\section*{Conventions}

I write $G=\Gamma g-\alpha_i$ for the net modal gain. Here $\Gamma$ is the confinement factor, $g$ the material gain of the well, and $\alpha_i$ the internal loss. $G$ is a power coefficient, so a guided wave grows as $e^{Gz}$ in power and as $e^{Gz/2}$ in field. The cavity has length $L$ and facet power reflectivities $R_1$ at $z=0$ and $R_2$ at $z=L$. The field reflection coefficients are $\rho_j=\sqrt{R_j}\,e^{i\theta_j}$, and the time factor is $e^{-i\omega t}$.

My premises are these: one transverse mode per polarisation, steady current below threshold, $G$ uniform along the cavity, and $G$, $R_1$, $R_2$ and the spontaneous emission rate constant over the few mode spacings that I analyse. Readings have the detector background subtracted.

\section*{Problem 1: one spontaneous event}

A spontaneous event at position $z$ launches a guided wave of field amplitude $s$ towards facet 2. Find the total field that arrives at facet 2 after all round trips, and its intensity.

\textbf{Solution.} With the propagation constant $\beta$, I put $\kappa=G/2+i\beta$. The direct wave reaches facet 2 with amplitude $s\,e^{\kappa(L-z)}$. Each further round trip multiplies it by
\begin{equation}
\rho_1\rho_2e^{2\kappa L}=a\,e^{i\phi},\qquad
a=\sqrt{R_1R_2}\,e^{GL},\qquad
\phi=2\beta L+\theta_1+\theta_2 .
\end{equation}
The field is $e^{GL}$ times larger after a round trip of length $2L$, apart from the facets, because the field coefficient is $G/2$. Below threshold $a<1$, so the geometric series converges:
\begin{equation}
E=s\,e^{\kappa(L-z)}\sum_{n=0}^{\infty}\left(a e^{i\phi}\right)^n
=\frac{s\,e^{\kappa(L-z)}}{1-a e^{i\phi}} .
\end{equation}
Taking the squared modulus gives
\begin{equation}
|E|^2=\frac{|s|^2e^{G(L-z)}}{1+a^2-2a\cos\phi} .
\end{equation}
The position $z$ enters the numerator and the phase $\phi$ enters the denominator. This separation is what I use next.

\section*{Problem 2: all spontaneous events}

The events are spread uniformly along the cavity. Waves from different positions are uncorrelated, and so are the waves launched to the left and to the right. Each direction receives a power $S\,dz$ per unit frequency from the slice $dz$. Find the spectrum that leaves facet 2, whose power transmittance is $T_2$.

\textbf{Solution.} A wave launched to the left first travels $z$, is reflected at facet 1, and then travels $L$. Its first arrival at facet 2 therefore carries the power factor $R_1e^{G(L+z)}$. Its later round trips give the same denominator as in Problem 1. Since the contributions are uncorrelated, I add powers:
\begin{equation}
I(\phi)=\frac{T_2S}{1+a^2-2a\cos\phi}
\int_0^L\left[e^{G(L-z)}+R_1e^{G(L+z)}\right]dz .
\end{equation}
The integral is elementary, and
\begin{equation}
I(\phi)=\frac{C}{1+a^2-2a\cos\phi},\qquad
C=T_2S\,\frac{(e^{GL}-1)(1+R_1e^{GL})}{G},
\end{equation}
where the factor $(e^{GL}-1)/G$ becomes $L$ at $G=0$. By the premises $C$ is constant over the analysed window. Every ratio of intensities inside that window is then free of $S$, of $T_2$ and of the collection efficiency. Exchanging the facet labels changes $C$ and leaves the denominator as it is, so either facet may be used.

\section*{Problem 3: gain from the peak-to-valley ratio}

Let $r$ be the ratio of peak to valley intensity. Express $G$ through $r$, and find how a small error $\delta r$ passes into $G$.

\textbf{Solution.} The denominator is smallest at $\cos\phi=1$ and largest at $\cos\phi=-1$. Hence
\begin{equation}
I_{\max}=\frac{C}{(1-a)^2},\qquad
I_{\min}=\frac{C}{(1+a)^2},\qquad
\sqrt r=\frac{1+a}{1-a} .
\end{equation}
I took the positive root, which is right because $a<1$. Solving for $a$,
\begin{equation}
a=\frac{\sqrt r-1}{\sqrt r+1} .
\end{equation}
From $a=\sqrt{R_1R_2}\,e^{GL}$ I have $GL=\ln a-\tfrac12\ln(R_1R_2)$, so that
\begin{equation}
\boxed{\;\Gamma g-\alpha_i=\frac1L\ln\frac{\sqrt r-1}{\sqrt r+1}
+\frac1{2L}\ln\frac1{R_1R_2}\;}
\end{equation}
The second term is the mirror loss $\alpha_m$. The first term is negative and tends to zero as $r\to\infty$, where $G$ reaches $\alpha_m$. Its magnitude is the modal gain still missing at threshold.

For the error I differentiate at fixed $L$, $R_1$ and $R_2$:
\begin{equation}
\frac{dG}{dr}=\frac{1}{L\sqrt r\,(r-1)},\qquad
|\delta G|=\frac{\sqrt r}{L(r-1)}\left|\frac{\delta r}{r}\right| .
\end{equation}
The factor $\sqrt r/(r-1)=1/(\sqrt r-1/\sqrt r)$ falls as $r$ grows. At equal relative error in $r$, the weaker fringes give the less certain gain.

\section*{Problem 4: the mode-sum variant}

Replace the peak by the intensity averaged over one full mode spacing, and let $p$ be the ratio of this average to the valley intensity. Find $G$ from $p$.

\textbf{Solution.} I expand the fringe function. For $a<1$,
\begin{equation}
1+2\sum_{m=1}^{\infty}a^m\cos m\phi
=\mathrm{Re}\,\frac{1+ae^{i\phi}}{1-ae^{i\phi}}
=\frac{1-a^2}{1+a^2-2a\cos\phi} ,
\end{equation}
and therefore
\begin{equation}
I(\phi)=\frac{C}{1-a^2}\left[1+2\sum_{m=1}^{\infty}a^m\cos m\phi\right].
\end{equation}
Each cosine averages to zero over a period, which leaves $\langle I\rangle=C/(1-a^2)$. Dividing by the valley intensity,
\begin{equation}
p=\frac{\langle I\rangle}{I_{\min}}=\frac{(1+a)^2}{1-a^2}=\frac{1+a}{1-a} .
\end{equation}
This is the same function of $a$ as $\sqrt r$. So $p$ takes the place of $\sqrt r$, not of $r$:
\begin{equation}
\Gamma g-\alpha_i=\frac1L\ln\frac{p-1}{p+1}+\frac1{2L}\ln\frac1{R_1R_2} .
\end{equation}

\section*{Problem 5: what the spectrometer does to the fringes}

The recorded spectrum is $J(\phi)=\int K(x)\,I(\phi-x)\,dx$, with a symmetric response $K$ of unit area. Treat (a) a narrow response with finite moments and variance $\sigma^2$, to first order in $\sigma^2$, and (b) a Lorentzian response of half width $\eta$ at half maximum. Both $\sigma$ and $\eta$ are measured in the phase $\phi$.

\textbf{Solution (a).} A Taylor expansion under the integral gives $J=I+\tfrac12\sigma^2I''$ to this order. At the two extrema,
\begin{equation}
\frac{I''}{I}\bigg|_{\phi=0}=-\frac{2a}{(1-a)^2},\qquad
\frac{I''}{I}\bigg|_{\phi=\pi}=+\frac{2a}{(1+a)^2} .
\end{equation}
The average over a period is unchanged by the convolution, because $K$ has unit area. The two contrast measures shift by
\begin{equation}
\delta\ln\sqrt r=-\frac{\sigma^2}{2}\left[\frac{a}{(1-a)^2}+\frac{a}{(1+a)^2}\right],
\qquad
\delta\ln p=-\frac{\sigma^2a}{(1+a)^2} .
\end{equation}
Both shifts are negative, so both variants read the gain too low. Since $(1-a)^{-2}>(1+a)^{-2}$, the shift of $p$ is the smaller one. The undisturbed values of $\sqrt r$ and $p$ are equal, so the mode-sum variant stays closer to the true gain for this kind of response.

\textbf{Solution (b).} A Lorentzian has no finite variance, and part (a) does not cover it. I use its representation
\begin{equation}
K(x)=\frac{\eta/\pi}{x^2+\eta^2}=\frac1\pi\int_0^\infty e^{-\eta t}\cos(xt)\,dt ,
\end{equation}
which shows that the convolution multiplies $\cos m\phi$ by $e^{-m\eta}$. In the series of Problem 4, $a^m$ becomes $b^m$ with $b=a\,e^{-\eta}$, and the series sums to
\begin{equation}
J(\phi)=\frac{C}{1-a^2}\,\frac{1-b^2}{1+b^2-2b\cos\phi} .
\end{equation}
The recorded fringes have the original shape with $b$ in place of $a$. Both variants then return $b$, and both give the apparent gain
\begin{equation}
G_{\rm app}=G-\frac{\eta}{L} .
\end{equation}
To express $\eta$ in wavelength I use $\beta=2\pi n/\lambda$ with the modal index $n$ and constant facet phases. Then
\begin{equation}
\left|\frac{d\phi}{d\lambda}\right|=\frac{4\pi n_gL}{\lambda^2},\qquad
n_g=n-\lambda\frac{dn}{d\lambda} .
\end{equation}
For a full width $w$ at half maximum in wavelength, $\eta$ is this slope times $w/2$, and
\begin{equation}
G=G_{\rm app}+\frac{2\pi n_gw}{\lambda^2} .
\end{equation}
The correction does not depend on the cavity length or on the gain.

\section*{Problem 6: why TE and TM are recorded separately}

(a) Without a polariser the detector sees $I_E+I_M$, the TE and TM spectra together. Show that the peak-to-valley ratio of the sum cannot exceed the larger of the two separate ratios.

(b) Relate the TE and TM gains of the well to the heavy-hole and light-hole character of its valence states. Leave out split-off character, take isotropy in the plane, and let both conduction spins be equally occupied.

\textbf{Solution (a).} Let $P_E,P_M$ be the peak and $V_E,V_M$ the valley intensities in the window. The maximum of a sum is at most the sum of the maxima, and the minimum is at least the sum of the minima. Hence
\begin{equation}
r_{\rm mix}\le\frac{P_E+P_M}{V_E+V_M}
=\frac{V_Er_E+V_Mr_M}{V_E+V_M}\le\max(r_E,r_M) .
\end{equation}
If $r_E>r_M$ and $V_M>0$, the last inequality is strict, and the mixed fringes understate the TE gain. The polariser removes this error.

\textbf{Solution (b).} With the growth direction along $z$, a heavy-hole and a light-hole zone-centre function are, up to phases,
\begin{equation}
\frac{X+iY}{\sqrt2}\uparrow ,\qquad
\frac{X-iY}{\sqrt6}\uparrow+\sqrt{\frac23}\,Z\downarrow ,
\end{equation}
and the other two follow by time reversal. I measure squared momentum matrix elements to the conduction $S$ states in units of the squared $S$--$X$ element. TE light has its field in the plane. Averaged over in-plane directions, it couples with weight $1/2$ to heavy-hole and $1/6$ to light-hole character. The cross terms vanish, since the in-plane vectors $(1,i)$ and $(1,-i)$ are orthogonal. For TM I take the field along $z$, and the weights are $0$ and $2/3$.

Let $A_h$ and $A_l$ be the contributions of the two characters to the modal gain before these weights, with equal $\Gamma$ and equal prefactors for both polarisations. Then
\begin{equation}
(\Gamma g)_E=\frac{A_h}{2}+\frac{A_l}{6},\qquad
(\Gamma g)_M=\frac{2A_l}{3} .
\end{equation}
Eliminating $A_l$, the heavy-hole part of the TE gain is
\begin{equation}
\frac{A_h}{2}=(\Gamma g)_E-\frac14(\Gamma g)_M .
\end{equation}

\section*{Problem 7: a compressively strained well}

A model laser with a compressively strained well emits at $1550$ nm and has $L=0.05$ cm. At one current below threshold, the made-up readings behind a polariser are $r_E=12$ and $p_E=3.45$ for TE, and $r_M=2.2$ and $p_M=1.49$ for TM. Each $r$ has a relative uncertainty of $2$ percent. Find the net modal gain and the modal gain in each polarisation.

\textbf{Model parameters.} I assume two equal facets with $R_E=0.35$ and $R_M=0.27$, group indices $3.6$ (TE) and $3.55$ (TM), a Lorentzian spectrometer response with $w=0.02$ nm, and $\alpha_i=12$ cm$^{-1}$ for both polarisations. The results below are those of this model.

\textbf{Solution.} For equal facets the mirror loss is $\alpha_m=(1/L)\ln(1/R)$. I insert each polarisation's own $r$ and $R$ into the boxed formula, then add the correction from Problem 5(b), and finally add $\alpha_i$. All gains and losses are in cm$^{-1}$.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & TE & TM \\
\hline
$a$ as recorded & $0.552$ & $0.195$ \\
Mirror loss $\alpha_m$ & $21.0$ & $26.2$ \\
$G_{\rm app}$ from $r$ & $9.11$ & $-6.55$ \\
$G_{\rm app}$ from $p$ & $9.06$ & $-6.33$ \\
Response correction & $1.88$ & $1.86$ \\
$G=\Gamma g-\alpha_i$ from $r$ & $11.0$ & $-4.69$ \\
$\Gamma g$ & $23.0$ & $7.31$ \\
$|\delta G|$ from $\delta r$ & $0.13$ & $0.49$ \\
Gain missing at threshold & $10.0$ & $30.9$ \\
\hline
\end{tabular}
\end{center}

In each polarisation the two variants agree within $|\delta G|$. The TM value has the larger uncertainty, as the error formula of Problem 3 requires for the smaller $r$.

The net gain is positive for TE and negative for TM. The modal gain $\Gamma g$ is positive for both, so in TM the well amplifies but does not make up for the internal loss.

The facet reflectivity must belong to the polarisation. Had I put $R_E$ into the TM analysis, the TM gain would have come out lower by
\begin{equation}
\frac1L\ln\frac{R_E}{R_M}=5.19\ \mathrm{cm^{-1}} ,
\end{equation}
which is larger than the TM reading uncertainty.

The plot below shows $G_{\rm app}$, before the response correction, against $r$ for both polarisations, with $L=0.05$ cm, $R_E=0.35$ and $R_M=0.27$ held fixed; the points mark the two readings of $r$. At equal $r$ the TM curve lies above the TE curve by the constant difference just found. Both curves flatten as $r$ grows, so the same relative error in $r$ changes the gain less at the TE reading than at the TM reading.

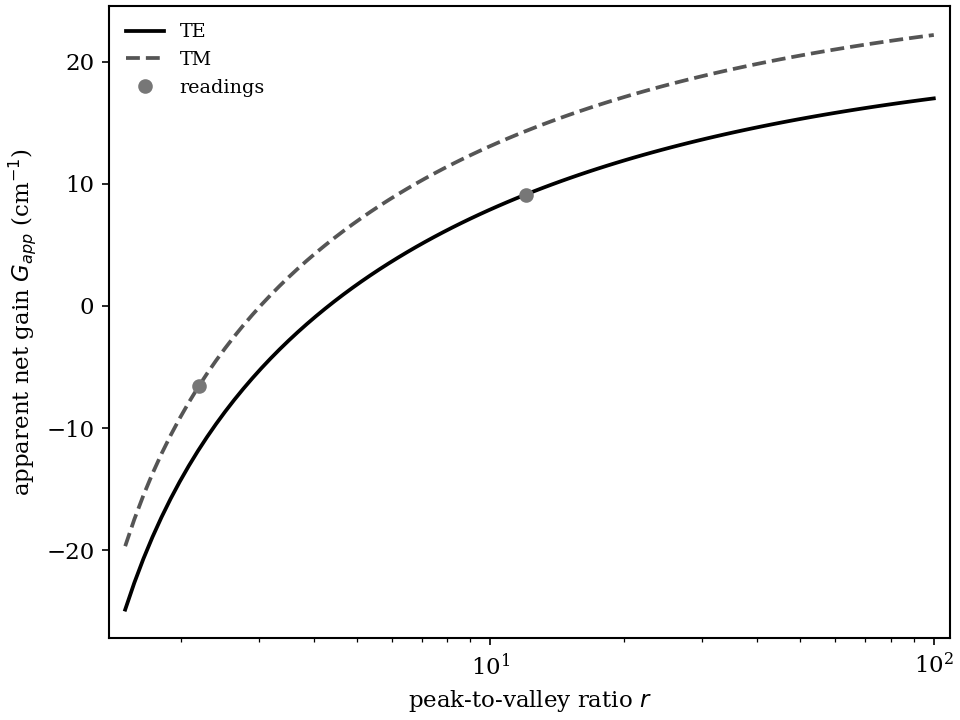

Problem 6(b) turns the two modal gains into a statement about the valence states. The heavy-hole share of the TE gain is
\begin{equation}
1-\frac{(\Gamma g)_M}{4(\Gamma g)_E}=0.921 .
\end{equation}
Heavy-hole character thus supplies more than half of the TE gain in this model. That agrees with a well whose compressive strain places the heavy-hole edge above the light-hole edge.